# Quarter-power loss of interface hydrogen into thick SiN

Hydrogen atoms bonded at a SiN/AlGaN interface passivate defect sites. Each atom that leaves creates one depassivated site and one free hydrogen atom. The problems below derive how the density of depassivated sites grows with time when the free atoms escape by diffusion, and what lifetime follows.

**Premises and conventions**

- The interface is the plane $x=0$, and SiN fills $x>0$. No hydrogen enters the AlGaN.
- $N(t)$ is the number of depassivated sites per unit area, and $N_0$ is the initial number of passivated sites per unit area.
- $H(x,t)$ is the number of free hydrogen atoms per unit volume. They are neutral, so the electric field causes no drift. They stay atomic, meet no traps in the SiN and have a constant diffusion coefficient $D$.
- At $t=0$ there are no depassivated sites and no free hydrogen.
- Bias and temperature are constant, and so are the rate coefficients.

## Problem 1: What does a balanced interface fix?

A passivated site releases its hydrogen with rate coefficient $k_f$ (unit s$^{-1}$). A depassivated site recaptures free hydrogen with rate coefficient $k_r$ (unit cm$^3$ s$^{-1}$). Find the relation between $N$ and $H(0,t)$ when release and recapture stay balanced and few sites have lost their hydrogen.

### Solution

The site density changes by the difference of two fluxes:

$$\frac{dN}{dt}=k_f\,(N_0-N)-k_r\,N\,H(0,t).$$

Balance means that this difference is small compared with either flux. To leading order the two fluxes are then equal:

$$k_f\,(N_0-N)=k_r\,N\,H(0,t).$$

With few precursors consumed, $N\ll N_0$, the left side becomes $k_fN_0$. Therefore

$$N(t)\,H(0,t)=K,\qquad K=\frac{k_fN_0}{k_r}.$$

$K$ is a sheet density times a volume density, so its unit is cm$^{-5}$.

Balance does not set $dN/dt$ to zero. It makes $dN/dt$ a small difference of two large fluxes, and this difference has to be found from the rate at which hydrogen diffuses away. That is the next step.

## Problem 2: Which surface concentration does a given release history produce?

The net flux into the SiN is $dN/dt$, because each new depassivated site supplies one free atom. Express $H(0,t)$ through this flux.

### Solution

Start with one atom per unit area, placed at $x=0$ at time zero, with no flux through the interface afterwards. Its concentration is

$$G(x,t)=\frac{1}{\sqrt{\pi Dt}}\,\exp\!\left(-\frac{x^2}{4Dt}\right).$$

This function meets the three requirements:

- It satisfies the diffusion equation $\partial G/\partial t=D\,\partial^2G/\partial x^2$.
- Its slope at $x=0$ vanishes for $t>0$.
- Its integral over $0<x<\infty$ is 1.

Between times $s$ and $s+ds$ the interface supplies $N'(s)\,ds$ atoms per unit area, where the prime denotes the derivative. The diffusion equation is linear, so the contributions add:

$$H(x,t)=\int_0^t N'(s)\,G(x,t-s)\,ds.$$

At the interface the exponential equals 1, and

$$H(0,t)=\frac{1}{\sqrt{\pi D}}\int_0^t\frac{N'(s)}{\sqrt{t-s}}\,ds.$$

The surface concentration thus depends on the whole release history, with recent releases weighted most strongly.

## Problem 3: Which power law satisfies both conditions?

Insert $N=At^p$, with $A>0$ and $p>0$, into the results of Problems 1 and 2. Find $p$ and $A$.

### Solution

The flux is $N'(s)=pAs^{p-1}$. Substituting $s=tu$ gives

$$H(0,t)=\frac{pA\,t^{p-1/2}}{\sqrt{\pi D}}\int_0^1u^{p-1}(1-u)^{-1/2}\,du.$$

The integral is the beta function $\Gamma(p)\Gamma(1/2)/\Gamma(p+1/2)$. With $\Gamma(1/2)=\sqrt\pi$ and $p\,\Gamma(p)=\Gamma(p+1)$,

$$H(0,t)=\frac{A\,t^{p-1/2}}{\sqrt D}\,\frac{\Gamma(p+1)}{\Gamma(p+1/2)}.$$

Multiplication by $N=At^p$ gives

$$N\,H(0,t)=\frac{A^2\,t^{2p-1/2}}{\sqrt D}\,\frac{\Gamma(p+1)}{\Gamma(p+1/2)}.$$

The balance requires this product to equal the constant $K$ at all times. The exponent of $t$ must vanish, so $2p-1/2=0$ and $p=1/4$. The prefactor then follows from

$$A^2=K\sqrt D\,\frac{\Gamma(3/4)}{\Gamma(5/4)}.$$

The depassivated sheet density is

$$\boxed{N(t)=\left[K\sqrt{Dt}\;\frac{\Gamma(3/4)}{\Gamma(5/4)}\right]^{1/2}}$$

The ratio of gamma functions is 1.352. The exponent has a direct reading. The escaped hydrogen occupies a depth proportional to $\sqrt{Dt}$, so $N$ is proportional to $H(0,t)\sqrt{Dt}$. Balance replaces $H(0,t)$ by $K/N$, which makes $N^2$ proportional to $K\sqrt{Dt}$.

## Problem 4: Where is the escaped hydrogen?

Find the depth profile that belongs to the quarter-power law. Use it to count the free atoms, and confirm the prefactor without the integral of Problem 3.

### Solution

The surface concentration is $K/N$, which falls as $t^{-1/4}$. Write the profile as

$$H(x,t)=H(0,t)\,f(\eta),\qquad \eta=\frac{x}{2\sqrt{Dt}},\qquad f(0)=1.$$

The two sides of the diffusion equation become

$$\frac{\partial H}{\partial t}=\frac{H(0,t)}{t}\left(-\frac f4-\frac{\eta f'}2\right),\qquad D\frac{\partial^2H}{\partial x^2}=\frac{H(0,t)}{4t}\,f''.$$

Equating them gives

$$f''+2\eta f'+f=0.$$

Set $f=e^{-\eta^2/2}w$. The terms in $w'$ cancel, and $w''=\eta^2w$ remains. The solution that decays at large depth is proportional to $\sqrt\eta\,K_{1/4}(\eta^2/2)$, where $K_{1/4}$ is the modified Bessel function of the second kind, unrelated to the balance constant $K$. With the condition $f(0)=1$,

$$f(\eta)=\frac{\sqrt{2\eta}}{\Gamma(1/4)}\,e^{-\eta^2/2}\,K_{1/4}\!\left(\frac{\eta^2}{2}\right).$$

To count the atoms, integrate the differential equation from $\eta=0$ to infinity. The first term gives $-f'(0)$. Integration by parts turns the second into $-2\int_0^\infty f\,d\eta$. Hence

$$\int_0^\infty f\,d\eta=-f'(0).$$

The expansion of the Bessel function at small argument gives

$$f(\eta)=1+\frac{\Gamma(-1/4)}{2\,\Gamma(1/4)}\,\eta+O(\eta^2).$$

Since $\Gamma(-1/4)=-4\,\Gamma(3/4)$ and $\Gamma(1/4)=4\,\Gamma(5/4)$,

$$\int_0^\infty f\,d\eta=\frac{\Gamma(3/4)}{2\,\Gamma(5/4)}.$$

The number of free atoms per unit area equals the number of depassivated sites per unit area. With $dx=2\sqrt{Dt}\,d\eta$,

$$N=2\sqrt{Dt}\;H(0,t)\int_0^\infty f\,d\eta=\sqrt{Dt}\;\frac KN\;\frac{\Gamma(3/4)}{\Gamma(5/4)}.$$

Multiplication by $N$ reproduces the boxed result. The profile also gives the share of the hydrogen that lies deeper than a distance $L$:

$$\phi(L,t)=\frac{\int_{\eta_L}^\infty f\,d\eta}{\int_0^\infty f\,d\eta},\qquad \eta_L=\frac{L}{2\sqrt{Dt}}.$$

If $L$ is the film thickness, a small $\phi$ means that little of the hydrogen in the half-space solution lies beyond the film's outer surface.

## Problem 5: How long does a SiN/AlGaN interface last?

A model transistor has a SiN film of thickness $L=$ 2000 nm on AlGaN and is stressed for 3.6 × 10⁶ s. The following parameters at the stress condition are assumed:

| Assumed parameter | Value |
|---|---|
| Passivated sites $N_0$ | 10¹⁴ cm$^{-2}$ |
| Release coefficient $k_f$ | 10⁻⁷ s$^{-1}$ |
| Recapture coefficient $k_r$ | 1.5 × 10⁻²² cm$^3$ s$^{-1}$ |
| Diffusion coefficient $D$ | 5 × 10⁻¹⁶ cm$^2$ s$^{-1}$ |

The end of life is defined as a depassivated density $N_c=$ 1.5 × 10¹² cm$^{-2}$. Find the density at the end of the stress and the lifetime. Then test the premises, accepting a ratio of at most 0.05 for each small quantity.

### Solution

**Density after stress.** The balance constant is

$$K=\frac{k_fN_0}{k_r},$$

which gives 6.67 × 10²⁸ cm$^{-5}$. The diffusion length $\sqrt{Dt}$ at the end of the stress is 424 nm. The boxed formula then yields

$N=$ 1.96 × 10¹² cm$^{-2}$.

The free hydrogen concentration at the interface is $K/N=$ 3.41 × 10¹⁶ cm$^{-3}$.

**Lifetime.** Setting $N=N_c$ in the boxed formula and solving for time gives

$$t_c=\frac1D\left[\frac{N_c^2}{K}\,\frac{\Gamma(5/4)}{\Gamma(3/4)}\right]^2.$$

The model lifetime is 1.25 × 10⁶ s, which is shorter than the stress. Because $t_c$ is proportional to $N_c^4$, a criterion twice as high multiplies the lifetime by 16. Because $t_c$ is proportional to $K^{-2}$, halving $K$ multiplies it by 4.

The plot below shows $N(t)$ from the boxed formula for the model transistor and for half its $K$, obtained by doubling $k_r$ while $N_0$, $k_f$ and $D$ stay fixed. Both curves flatten with time, so the lower one reaches $N_c$ only at 4.99 × 10⁶ s.

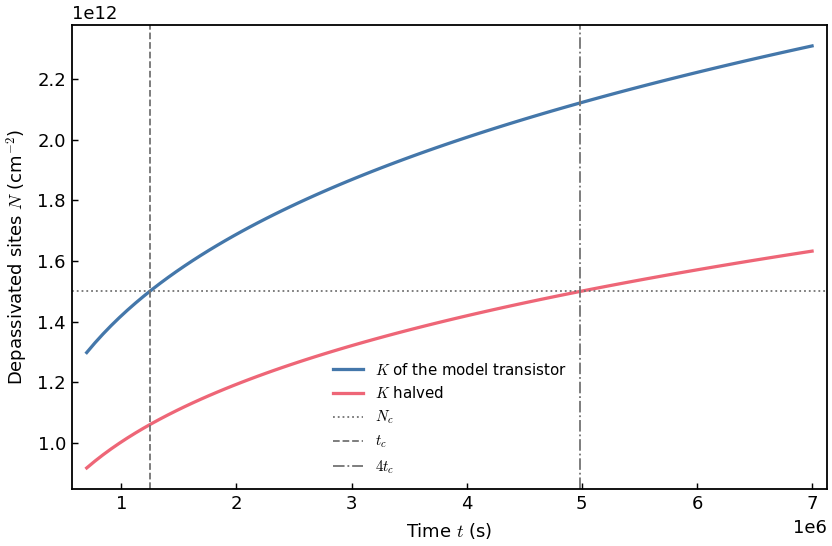

**Premises.** The consumed share of precursors is $N/N_0$. Differentiating the quarter-power law gives $dN/dt=N/(4t)$, so the net flux relative to the release flux is

$$r(t)=\frac{N(t)}{4\,k_fN_0\,t}.$$

| Ratio | At $t_c$ | At the end of stress |
|---|---|---|
| Consumed precursors $N/N_0$ | 0.0150 | 0.0196 |
| Net flux over release flux $r$ | 0.0301 | 0.0136 |

Both ratios are below the accepted limit at both times. Since $N/N_0$ grows as $t^{1/4}$ and $r$ falls as $t^{-3/4}$, they also stay below it at all times in between.

For the film thickness, the share $\phi(L,t)$ at the end of the stress is 4.76 × 10⁻⁴, again below the limit. At earlier times $\eta_L$ is larger and the share is smaller still. The film therefore meets the chosen criterion for a half-space throughout the stress.

**Start of the law.** Going back in time, $r$ rises and reaches 1 at

$$t_b=t\,[r(t)]^{4/3},$$

which is 1.17 × 10⁴ s here. Before $t_b$ the quarter-power law would demand a net flux above $k_fN_0$, which the rate equation of Problem 1 does not allow. The balance premise cannot hold there. The density and lifetime found above are therefore results of the balanced model, evaluated at times later than $t_b$.